# Reading a beam's energy from its spin flips

An electron whose spin points along the beam can have it reversed when it scatters. Let $f$ be the amplitude for keeping the spin and $g$ that for flipping it. Panel (a) shows the flipped share at each scattering angle $\theta$ for two beams, with both maxima scaled to 1. The heights have been erased and the energies withheld, but the lean of each curve still holds both.

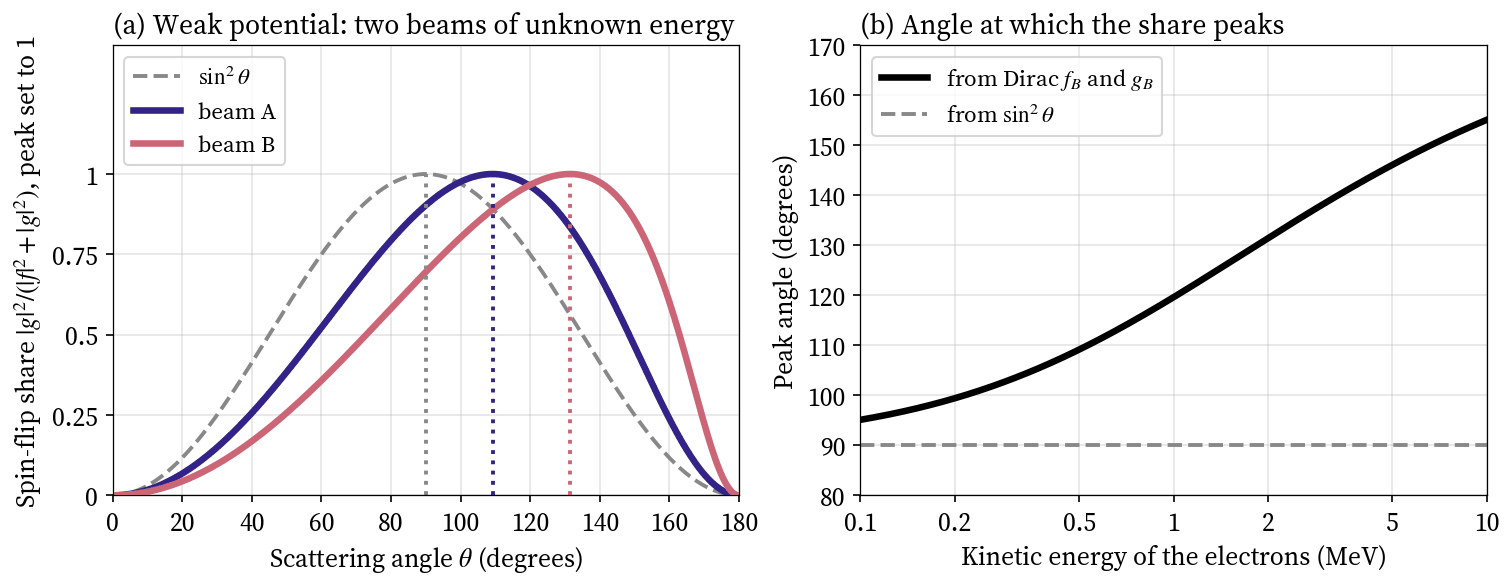

## Two arrows and a right angle

For a fixed central potential weak enough to be treated to first order, the Dirac equation gives

$$f\propto 1+s\cos\theta,\qquad g\propto s\sin\theta,\qquad s=\frac{T}{T+2mc^2},$$

where $T$ is the kinetic energy and $mc^2=0.511$ MeV the electron's rest energy. Both amplitudes carry the same factor from the potential, so its strength and shape cancel from the share.

Now draw an arrow of length 1, and from its tip a second arrow of length $s$, turned by $\theta$. Their sum has components $f$ and $g$, so the flipped share is the squared sine of its tilt. As $\theta$ grows, the tip of the second arrow runs round a circle, and the tilt is greatest when the sum just touches that circle, at a right angle to the second arrow. The first arrow is then the hypotenuse of a right triangle, and

$$\cos\theta_\text{peak}=-s,\qquad \text{share at the peak}=s^2 .$$

For slow electrons $s$ tends to zero, and the curve becomes the symmetric grey $\sin^2\theta$. A faster beam has a longer second arrow, and its peak moves backward.

## From lean to energy

The dark blue dotted line stands at about 109°, so $s\approx0.33$ for beam A. Solving for the energy,

$$T=2mc^2\,\frac{s}{1-s}\approx1.022\times\frac{0.33}{0.67}\approx0.5\ \text{MeV}.$$

The lost height comes back as well: $s^2\approx0.11$, so at its peak about one scattered electron in nine has flipped.

For beam B, follow the salmon dotted line down to the angle axis, find that angle on the vertical axis of panel (b), and go across to the black curve. The energy lies below the meeting point.

A second feature of the same curve tests the result. At 90° the two arrows are perpendicular, and the scaled share is $1/(1+s^2)$. The salmon curve crosses the grey dotted line at about 0.69, which gives

$$s\approx\sqrt{\frac{1}{0.69}-1}\approx0.67,\qquad T\approx2.1\ \text{MeV}.$$

This should match your value from panel (b) to within reading error. One parameter has to fit both the peak's position and the height at 90°. If measured data gave two clearly different values of $s$, the first-order description itself would be in doubt.